Dear colleague,

In the model below, burial of polyethyleneimine (PEI) in growing nickel cannot give two steady growth rates at fixed interfacial concentration and potential. I first give you an argument for the opposite conclusion, **which is wrong**, and then repair it.

## The model

Let $\theta$ be the fraction of a uniform surface covered by PEI, so that $0\le\theta\le1$. Bare metal grows with velocity $v_0$ and covered metal with velocity $v_1$. The deposit thickness $h$ grows at the weighted mean

$$\dot h=v(\theta)=v_0(1-\theta)+v_1\theta , \tag{1}$$

where a dot denotes a time derivative. PEI adsorbs on free sites at the rate $kc(1-\theta)$, with $k$ a rate constant and $c$ the concentration at the interface. We take burial as its sole loss: a deposited thickness $dh$ removes the fraction $q\,dh$ of the adsorbed layer. Hence

$$\dot\theta=kc(1-\theta)-q\theta\,[v_0(1-\theta)+v_1\theta]. \tag{2}$$

The interfacial concentration and the potential are held fixed, and $k$, $c$, $q$, $v_0$, $v_1$ are positive constants with $v_0>v_1$. With $s=kc/(qv_0)>0$ and $r=v_1/v_0$, so that $0<r<1$, equation (2) becomes

$$\dot\theta=qv_0\,g(\theta),\qquad g(\theta)=(1-r)\theta^2-(1+s)\theta+s. \tag{3}$$

For numbers I assume $v_0$ = 5 nm/s, $v_1$ = 0.1 nm/s, $q$ = 0.02 nm⁻¹, $k$ = 10 m³/(mol s) and $c$ = 0.005 mol/m³. They give $s$ = 0.50 and $r$ = 0.020. All numerical results belong to this model bath and are not measured properties of PEI on nickel. We compare two electrodes plated for 600 s, one starting clean and one starting saturated with PEI.

## The wrong attempt

**Step 1.** A steady coverage obeys $g(\theta)=0$, whose roots are

$$\theta_\pm=\frac{1+s\pm\sqrt\Delta}{2(1-r)},\qquad \Delta=(1+s)^2-4s(1-r)=(1-s)^2+4rs. \tag{4}$$

**Step 2.** Since $\Delta>0$, the roots are real and distinct. Their sum $(1+s)/(1-r)$ and product $s/(1-r)$ are positive, so both roots are positive.

**Step 3.** "The quadratic has two positive roots, so the electrode has two steady states, and its history decides which it occupies."

**Step 4.** "As $r\to0$, $g$ tends to $(1-\theta)(s-\theta)$. For small $r$ and $s<1$, one state is therefore partly covered, with $\theta\approx s$. The other is the fully covered surface, which grows at $v(1)=v_1$."

**Wrong answer.** "The bath is bistable. The clean electrode settles at 2.60 nm/s, while the saturated one stays blocked at 0.1 nm/s and gains 60 nm during the run."

## The symptom

Evaluate the second root without rounding it to full coverage. Equation (4) gives $\theta_+$ = 1.040, more than the whole surface. Equation (1) then gives $v(\theta_+)$ = −0.0963 nm/s, although a weighted mean of two positive velocities must be positive. At this root equation (2) balances a negative adsorption rate, onto a negative free area, against a negative burial rate.

No other choice of the positive constants removes the symptom. Inserting (4) into $v=v_0[1-(1-r)\theta]$ gives

$$v(\theta_\pm)=\frac{v_0}{2}\left(1-s\mp\sqrt\Delta\right),\qquad v(\theta_+)\,v(\theta_-)=-rs\,v_0^2<0 .$$

The two velocities have opposite signs, and the negative one belongs to $\theta_+$.

## The faulty line

Step 3 is the error. Steps 1 and 2 count the roots of a polynomial. A state that the electrode can keep must also lie in $0\le\theta\le1$ and be stable against small changes of coverage, and step 3 checks neither condition.

Step 4 inherits the error by treating a root near 1 as the surface at $\theta=1$. That surface is not steady. It has no free sites for adsorption but still grows, so (2) gives $\dot\theta=-qv_1<0$ there. Even setting $v_1=0$ does not rescue the blocked state: $\theta=1$ then becomes a root, but for $s<1$ the slope $g'(1)=1-s$ is positive, and any small bare fraction grows.

## The mended derivation

**Existence and uniqueness.** At the ends of the physical interval,

$$g(0)=s>0,\qquad g(1)=-r<0 .$$

By the intermediate value theorem, a root lies strictly between 0 and 1. Because $1-r>0$, $g$ turns positive again at large $\theta$, so another root lies above 1. A quadratic has no third root, and therefore

$$0<\theta_-<1<\theta_+ .$$

The same two signs show that the coverage cannot leave the physical interval.

**Stability.** Differentiating (3) and using (4) gives $g'(\theta_\pm)=\pm\sqrt\Delta$. A small displacement from $\theta_-$ thus decays at the rate

$$\lambda=qv_0\sqrt\Delta=\sqrt{(kc-qv_0)^2+4kcqv_1}, \tag{5}$$

while one from $\theta_+$ grows at that rate. The upper root fails both conditions.

**Approach from any initial coverage.** Write $g=(1-r)(\theta-\theta_-)(\theta-\theta_+)$ and define $w=(\theta-\theta_-)/(\theta_+-\theta)$. Since $(1-r)(\theta_+-\theta_-)=\sqrt\Delta$, equation (3) turns into $\dot w=-\lambda w$. For the initial coverage $\theta_0$,

$$\theta(t)=\frac{\theta_-+\theta_+w_0e^{-\lambda t}}{1+w_0e^{-\lambda t}},\qquad w_0=\frac{\theta_0-\theta_-}{\theta_+-\theta_0}. \tag{6}$$

For every $\theta_0$ in $[0,1]$ we have $1+w_0=(\theta_+-\theta_-)/(\theta_+-\theta_0)>0$. The denominator in (6) therefore stays positive, and $\theta(t)\to\theta_-$.

**Under the stated premises exactly one steady coverage lies between 0 and 1. It is $\theta_-$, it is stable, and it attracts every physical initial coverage.**

## The size of the error

In the model bath $\theta_-$ = 0.491 and $1/\lambda$ = 18.6 s. By (6), the saturated electrode moves halfway from full coverage to $\theta_-$ in 49.9 s, so its slow growth is a transient. Inserting (6) into (1) and integrating from $h(0)=0$ gives

$$h(t)=v(\theta_-)\,t-\frac1q\ln\frac{1+w_0}{1+w_0e^{-\lambda t}}. \tag{7}$$

For the initially saturated electrode after 600 s, the two arguments compare as follows.

| Quantity | Wrong attempt | Equations (1), (6), (7) |
|---|---|---|
| Coverage | 1 | 0.491 |
| Growth velocity (nm/s) | 0.1 | 2.60 |
| Thickness (nm) | 60 | 1427 |

The wrong attempt makes the final velocity too small by a factor of 26.0 and the thickness too small by a factor of 23.8.

It also mistakes the kind of memory the electrode has. Two steady states would make the thickness gap between the electrodes widen indefinitely, at 2.50 nm/s. Subtracting (7) for $\theta_0=1$ from (7) for $\theta_0=0$ shows instead that the gap tends to a constant:

$$h_{\rm clean}-h_{\rm sat}\;\longrightarrow\;\frac1q\ln\frac{\theta_+}{\theta_+-1}.$$

This is 163 nm, against a thickness of 1590 nm on the clean electrode at the end of the run.

The plot below shows the thickness (7) against time for both electrodes in the model bath, with $s$ = 0.50 and $r$ = 0.020, together with the line $h=v_1t$ of the wrong attempt. The saturated electrode starts along that line but soon leaves it, and its coverage is halfway to $\theta_-$ after 49.9 s. Both electrodes end up growing at 2.60 nm/s, and only the constant gap of 163 nm records how they started.

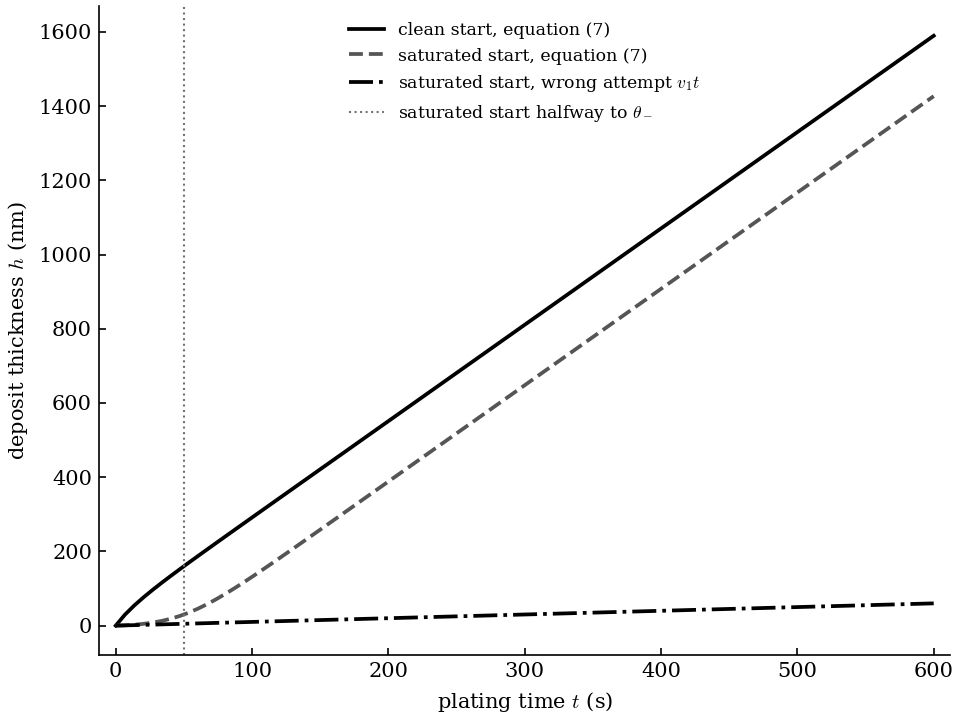

For your measurement, the prediction is that the two plots of thickness against time become parallel. Writing $\Delta=(s-1+2r)^2+4r(1-r)$ in (5) gives $\lambda\ge2q\sqrt{v_1(v_0-v_1)}$, so with the assumed $q$, $v_0$ and $v_1$ the time constant $1/\lambda$ does not exceed 35.7 s at any fixed concentration. If your two electrodes keep different steady slopes at the same interfacial concentration and potential, at least one premise behind (1) and (2) does not hold for your bath.